Image-charge energy of ionic adsorption on a metal

An atom can bind to a metal by giving it an electron. The positive ion that remains is held by the negative charge which it induces on the surface. The energy of such a bond has three parts: the energy of moving the electron from the atom to the metal, the electrostatic energy of the ion and its induced charge, and a short-range repulsion.

1. Premises and conventions

SI units are used, e > 0 is the elementary charge and ε₀ is the vacuum permittivity. The z axis points along the outward normal of the surface and passes through the nucleus of the adsorbate; ρ is the distance from this axis. A force is positive when it points away from the metal. The zero of energy is the state in which the neutral atom is at rest infinitely far from the uncharged metal, both being in their ground states. The binding energy Q is the negative of the energy on this scale, so that Q > 0 means binding relative to the free neutral atom.

P1. The metal responds to a static external charge as a perfect conductor filling the half-space z < 0. The field vanishes inside it, the induced charge lies in the plane z = 0, and this plane is an equipotential, held at zero potential. It is called the image plane, and distances are measured from it rather than from a layer of nuclei. The half-space z > 0 is vacuum, with no applied field.

P2. The temperature is zero, so the electron states of the metal are filled up to the Fermi level E_F and empty above it. The work function is Φ = E_vac − E_F, where E_vac is the energy of an electron at rest far outside the surface. By this definition Φ contains all the work of removing an electron from the clean metal, including the work against its own image force and against any dipole layer of the clean surface. The addition of one electron does not change Φ.

P3. There is one adsorbate, with its nucleus at z = d > 0. Two charge states are admitted, the neutral atom and the singly charged positive ion, and they do not mix, so the bond has no covalent part. The first ionisation energy of the free atom is I. The ion is an unpolarisable point charge +e. The neutral atom is not attracted by the metal.

P4. In both charge states the adsorbate has the same repulsive energy V(d) > 0, which vanishes as d → ∞ and adds to the electrostatic energy. Where an explicit form is needed it is taken to be

V(d) = B/dⁿ,  with B > 0 and n > 1.  (1)

P5. The nuclei are classical, and those of the metal are fixed. The adsorbate is moved so slowly that the charge of the metal is in equilibrium at each instant and no energy is dissipated.

2. The path to the adsorbed ion

By P5 the energy depends on the charge state and on d, but not on the way in which they were reached. It can therefore be computed along a path of three steps.

First, the atom is ionised far from the metal, and the electron is left at rest far from both. By the definition of the ionisation energy this costs I.

Second, the electron is put into the metal, in the lowest empty state. By P2 that state lies at the Fermi level, and the energy changes by E_F − E_vac = −Φ. The system now consists of a distant ion and a metal with one extra electron, and its energy is I − Φ.

Third, the ion is brought from infinity to the distance d. The work done against the electrostatic force is called W(d), and the work done against the repulsion is V(d). The energy of the adsorbed ion is the sum over the three steps:

E_ion(d) = I − Φ + W(d) + V(d).  (2)

The electrostatic self-energy of the ion is the same at every d, since the ion is unpolarisable, and so it does not enter W. What remains is to find W(d), with W(∞) = 0.

3. The field of the ion and the induced charge

Let φ be the electrostatic potential produced by the ion and by the charge it induces. In z > 0 it obeys Poisson's equation with a point source +e at ρ = 0, z = d. By P1 it vanishes on the plane z = 0, and it tends to zero at infinity. These conditions have at most one solution. The difference of two solutions would be a harmonic function in z > 0 that vanishes on the plane and at infinity, and by the maximum principle for harmonic functions it would vanish everywhere.

It is thus enough to exhibit one function that meets the conditions. Consider

φ(ρ, z) = (e/4πε₀) { 1/√[ρ² + (z − d)²] − 1/√[ρ² + (z + d)²] }.  (3)

The first term is the Coulomb potential of the ion and supplies the required source. The second is the Coulomb potential of a charge −e at z = −d, the image charge. Its singularity lies outside the region z > 0, so it is harmonic there and adds no source. At z = 0 the two square roots are equal and the terms cancel, and both terms vanish at infinity. Equation (3) is therefore the potential in the vacuum. Inside the metal φ = 0.

Subtracting the Coulomb potential of the ion leaves the potential that the induced charge produces in z ≥ 0:

φ_ind(ρ, z) = −e / { 4πε₀ √[ρ² + (z + d)²] }.  (4)

The induced charge itself lies in the plane z = 0. Gauss's law, applied to a thin box that straddles the plane and has no field on its inner face, gives its density per unit area as σ = −ε₀ ∂φ/∂z, taken on the vacuum side. At z = 0 each of the two terms in the braces of (3), with its sign, has the z derivative d/(ρ² + d²)^(3/2). Hence

σ(ρ) = −e d / [2π (ρ² + d²)^(3/2)].  (5)

The integrals over the plane that are needed all have one form. With the substitution u = ρ² + d², for which ρ dρ = du/2,

J(m) = ∫₀^∞ ρ dρ/(ρ² + d²)^m = 1/[2(m − 1) d^(2m − 2)],  m > 1.  (6)

In particular J(3/2) = 1/d, J(2) = 1/(2d²) and J(3) = 1/(4d⁴). The total induced charge is

∫₀^∞ σ 2πρ dρ = −e d J(3/2) = −e.  (7)

The ion and the induced charge together are neutral at every distance. If the integral is stopped at a radius a, the same substitution gives −e[1 − d/√(a² + d²)], so half of the induced charge lies within the radius √3 d. As the ion approaches, the induced charge keeps its total and gathers into a patch whose width is proportional to d.

4. The image force and the image energy

The ion exerts no net force on itself, so the electrostatic force on it is its charge times the field of the induced charge. By symmetry this force lies along z, and from (4)

F(d) = −e ∂φ_ind/∂z (at ρ = 0, z = d) = −e²/[4πε₀ (2d)²] = −e²/(16πε₀d²).  (8)

The same force follows from Coulomb's law applied to the surface charge (5). A ring of radius ρ carries the charge σ 2πρ dρ and lies at the distance √(ρ² + d²) from the ion. Projection on the z axis supplies a factor d/√(ρ² + d²). Summing over the rings gives F = −(e²d²/4πε₀) J(3) = −e²/(16πε₀d²), in agreement with (8). The force is negative, that is, attractive. It is convenient to define the constant

C = e²/(16πε₀) = 3.600 eV Å,  (9)

so that F = −C/d².

To move the ion slowly, an external agent must balance this force by applying −F. The work done by the agent in bringing the ion from infinity to d, with s as the running distance, is

W(d) = ∫ from ∞ to d of (C/s²) ds = −C/d = −e²/(16πε₀d).  (10)

This is the image energy.

The potential of the induced charge at the position of the ion is, from (4),

φ_ind(0, d) = −e/(8πε₀d),  (11)

and the product of this potential with the charge e is −2C/d, twice the image energy. The factor 1/2 between the two arises because the potential is created by the charge on which it acts. Let the charge at the fixed position d be built up from 0 to e in small portions brought from infinity. When it has reached the value q, the induced potential at its position is −q/(8πε₀d), since the electrostatic problem is linear. The work against the induced charge is then

W(d) = −∫₀^e q dq/(8πε₀d) = −e²/(16πε₀d) = ½ e φ_ind(0, d),  (12)

which reproduces (10) along a different path.

The same energy can be divided between the charges that carry it. The Coulomb interaction of the ion with the surface charge is

U₁ = ∫₀^∞ { e σ / [4πε₀ √(ρ² + d²)] } 2πρ dρ = −(e²d/4πε₀) J(2) = −2C/d.  (13)

The elements of the surface charge also repel one another. Their mutual energy is half the integral of σ times their own potential, which is (4) taken at z = 0:

U₂ = ½ ∫₀^∞ σ φ_ind(ρ, 0) 2πρ dρ = (e²d/8πε₀) J(2) = +C/d.  (14)

The sum U₁ + U₂ = −C/d is again the image energy. Half of the attraction between the ion and the surface charge is spent in gathering that charge into its patch. Thus the factor 16π in (10) is the 4π of Coulomb's law, multiplied by 2 because the image lies at the distance 2d, and by 2 again because the charge is induced.

The point charge of P3 can be replaced by a rigid, spherically symmetric distribution of total charge e whose radius is smaller than d. Outside such a distribution the potential is that of a point charge at its centre, by Gauss's law, so σ and φ_ind are unchanged. Since φ_ind is harmonic in z > 0, its average over each concentric shell of the ion equals its value at the centre, by the mean value theorem. The energy ½ e φ_ind(0, d) is therefore unchanged as well, and (10) holds for a spherical ion that does not reach the image plane.

5. The transferred electron and the induced charge

In the second step of the path the metal received a charge −e, and by (7) it carries a charge −e when the ion is near. The half-space of P1 is held at zero potential and could draw charge from infinity. To show that (2) and (10) count the transferred charge correctly, consider a closed system in which no charge can come from elsewhere.

Let the metal be an isolated conducting sphere of radius R, uncharged at first, which has the net charge −e after the transfer. Its work function Φ is defined without the electrostatic energy of that net charge, which is counted separately below. The ion lies at the distance r = R + d from the centre.

Place an image charge −eR/r on the line from the centre to the ion, at the distance R²/r from the centre. For a point on the sphere at the angle θ from this line, the squared distance to the ion is R² + r² − 2Rr cos θ. The squared distance to the image is

R² + R⁴/r² − 2(R³/r) cos θ = (R/r)² (R² + r² − 2Rr cos θ).

The distances are in the same ratio R/r as the magnitudes of the charges, so the two potentials cancel on the sphere. To make the net charge −e, a second image charge −e + eR/r = −ed/r is needed. Placed at the centre, it leaves the sphere an equipotential. The potential φ_s of the sphere, and the potential φ_i that the two images produce at the ion, are

φ_s = −(e/4πε₀) d/(rR),  φ_i = −(e/4πε₀) [R/(r² − R²) + d/r²].  (15)

The electrostatic energy of a system of charges and conductors is half the sum of each charge times its potential. With the self-energy of the ion left out as before, it is U = ½ e φ_i + ½ (−e) φ_s. Using r² − R² = d(2R + d) and d/(rR) − d/r² = d²/(Rr²) gives

U = 2C { d²/[R(R + d)²] − R/[d(2R + d)] }.  (16)

Since 2R/[d(2R + d)] = 1/d − 1/(2R + d), this can be written as

U = −C/d + C/(2R + d) + 2Cd²/[R(R + d)²].  (17)

The last two terms are positive. The first of them is less than C/(2R) and the second less than 2C/R, so U exceeds the image energy (10) by less than 5C/(2R), whatever the value of d. As R → ∞ the energy of the closed system tends to (10). The charge of the transferred electron is therefore the very charge that gathers beneath the ion, and no further attraction between the ion and an extra electron is to be added to (2).

6. The binding energy

Inserting (10) into (2) gives the energy of the ionic state,

E_ion(d) = I − Φ − e²/(16πε₀d) + V(d).  (18)

The binding energy relative to the free neutral atom is its negative:

Q(d) = Φ − I + e²/(16πε₀d) − V(d).  (19)

This is the binding energy of a singly ionised atom held at the distance d from the image plane. It rests on P1 to P5 but does not use the special form (1) of the repulsion.

The term Φ − I is the energy released by the electron transfer at infinite separation. It does not depend on d and contributes no force. When I > Φ it is negative, and the transfer at infinite separation costs energy. The image term is positive and is the same for every singly charged ion and every metal at a given d. The ion is bound at the distance d if the image term exceeds the sum of the repulsion V(d) and the cost I − Φ.

7. Equilibrium distance and the condition for a bond

With the repulsion (1), the derivative of (18) with respect to d is

E_ion′(d) = C/d² − nB/d^(n + 1) = [C/d^(n + 1)] [d^(n − 1) − nB/C].  (20)

Because n > 1, the last bracket increases steadily with d, from a negative value at d = 0 to arbitrarily large positive values. It has one zero, at

d₀ = (nB/C)^(1/(n − 1)).  (21)

The energy falls for d < d₀ and rises for d > d₀, so d₀ is the global minimum of the ionic curve. It is fixed by the balance of the image force and the repulsion and, at given B and n, does not depend on I or Φ.

Equation (21) gives B = C d₀^(n − 1)/n, which allows the repulsion to be written in terms of d₀:

V(d) = [C/(n d₀)] (d₀/d)ⁿ,  V(d₀) = C/(n d₀).  (22)

At equilibrium the repulsion thus cancels the fraction 1/n of the image attraction. The equilibrium binding energy Q₀ = Q(d₀) is

Q₀ = Φ − I + (1 − 1/n) e²/(16πε₀d₀).  (23)

The condition for a bond, Q₀ > 0, is equivalent to

I < Φ + (1 − 1/n) e²/(16πε₀d₀).  (24)

The second term on the right is positive. There is consequently a range of ionisation energies above the work function, of width (1 − 1/n)C/d₀, in which the ion is bound although the electron transfer by itself costs energy. The range is wider for an ion that sits closer to the image plane and, at given d₀, for a steeper repulsion.

8. The stable charge state and the two ways of leaving the surface

Condition (24) compares the adsorbed ion with the distant atom. The ion must also be compared with the neutral atom at the same distance, which it could become by taking an electron back from the Fermi level. By P3 and P4 the neutral state has the energy E_atom(d) = V(d). The repulsion cancels in the difference:

E_ion(d) − E_atom(d) = I − Φ − C/d.  (25)

This difference can be expressed through the position of the atom's valence level. Let the electron be taken from the neutral atom at d to rest far away, with the nucleus held fixed. The initial energy is V(d) and the final energy is I − C/d + V(d), so the ionisation energy near the metal is I − C/d. Define the valence level ε_a as E_vac minus this ionisation energy. Then

ε_a(d) = E_vac − I + C/d,  ε_a(d) − E_F = Φ − I + C/d.  (26)

The level is raised by C/d as the atom approaches. Comparison with (25) shows that the ion is the lower state where the level lies above the Fermi level.

The upward sign of the shift can be confirmed from the forces on the electron. An electron on the axis at the height z has the energy −C/z from its own image, by (10), which is even in the charge. It is also repelled by the negative image of the ion core, and by (4) this adds the energy −e φ_ind(0, z) = 4C/(z + d). For an electron located at the atom, z = d, the sum is −C/d + 2C/d = +C/d, as in (26).

If I ≤ Φ, the difference (25) is negative at every finite distance, and the ion is the lower state throughout. If I > Φ, the difference changes sign at the crossing distance

d_c = C/(I − Φ) = e²/[16πε₀(I − Φ)].  (27)

The neutral atom is then the lower state for d > d_c and the ion for d < d_c. Substituting I − Φ = C/d_c into (24) turns the condition for a bond into d₀ < (1 − 1/n)d_c. This implies d₀ < d_c, so an ion that is bound relative to the free atom is also stable against neutralisation at its equilibrium distance.

For a bound ion with I > Φ, the lower of the two curves now has a definite shape. Going outward from the minimum −Q₀ at d₀, it follows the ionic curve, which rises by (20) until it meets the neutral curve at d_c. Beyond d_c it follows V(d), which falls to zero. It therefore has a maximum at the crossing, of height

E_b = V(d_c) = [C/(n d₀)] (d₀/d_c)ⁿ.  (28)

An atom that stays on the lower curve meets the barrier E_b as it approaches and the barrier Q₀ + E_b as it leaves.

The adsorbate can end far from the surface in either charge state. Removal as a neutral atom requires the net energy Q₀. Removal as an ion, with the electron left in the metal, ends at the energy I − Φ and requires

Q_ion = I − Φ + Q₀ = (1 − 1/n) C/d₀.  (29)

The difference Q_ion − Q₀ = I − Φ does not depend on the distance or on the repulsion. When I > Φ, an adsorbate that is an ion on the surface thus needs less net energy to leave as a neutral atom than to leave as an ion.

9. Numerical illustration: a model of Ba⁺ on Mo(110)

Consider one barium atom on Mo(110), treated as a singly charged ion under P1 to P5. For the work function take Φ = 4.39 eV, the compiled value for polycrystalline Mo (listed by Tran, 2019); its use for the (110) face is an assumption of the model. The adsorbate is given an assumed ionisation energy I = 5.2 eV, an assumed equilibrium distance d₀ = 2.0 Å from the image plane and an assumed repulsion exponent n = 8. The last two fix B through (21). The results below belong to this model and are not measured properties of Ba on Mo(110).

The ionisation energy exceeds the work function, and the electron transfer at infinite separation costs

I − Φ = 0.810 eV.

At the equilibrium distance the image attraction and the repulsion are, from (10) and (22),

C/d₀ = 1.800 eV,  V(d₀) = 0.225 eV.

Equation (23) then gives the binding energy

Q₀ = (−0.810 + 1.800 − 0.225) eV = 0.765 eV.

It is positive, so the ion is bound although I > Φ. By (26) the emptied valence level lies 0.990 eV above the Fermi level at d₀, whereas in the distant atom it lies 0.810 eV below it. It passes through the Fermi level at the crossing distance (27), d_c = 4.44 Å.

The image energy (10), the neutral curve (22) and the ionic curve (18) take the following values.

d (Å)     W (eV)     E_atom (eV)     E_ion (eV)
1.5     -2.400     2.247     0.657
2.0     -1.800     0.225     -0.765
3.0     -1.200     0.009     -0.381
4.0     -0.900     0.001     -0.089
6.0     -0.600     0     0.210

In the first row the ion is the lower state, but the repulsion lifts its energy above that of the free atom. In the next three rows the ion is both the lower state and bound. In the last row, beyond d_c, the neutral atom is the lower state. The barrier (28) at the crossing is E_b = 0.38 meV, and removal as an ion requires, by (29), Q_ion = 1.575 eV.

The energy of the ion is compared in the figure with that of the neutral atom and with I − Φ − C/d, the ionic energy without the repulsion, for I − Φ = 0.81 eV, d₀ = 2.0 Å and n = 8. The repulsion turns the ionic curve upward at short distances, leaving a minimum of depth Q₀ = 0.765 eV at d₀. It has almost vanished at d_c = 4.44 Å, beyond which the neutral atom is the lower state, so the barrier at the crossing is too small to be seen on this scale.

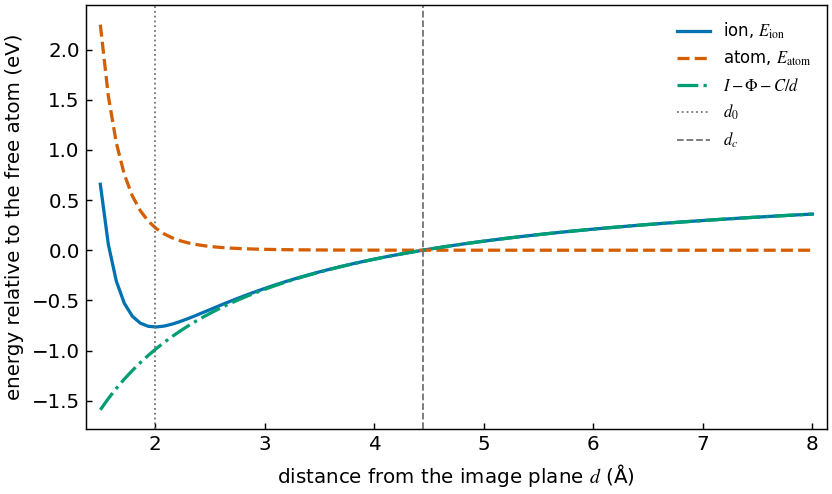

At fixed B and n, equation (23) shows that a change in Φ changes Q₀ by the same amount, and a change in I changes it by the opposite amount. With the assumed I, the model ion is bound on any face whose work function exceeds 3.63 eV. With the adopted Φ, condition (24) allows an ionic bond for ionisation energies up to 5.96 eV, which is 1.57 eV above the work function.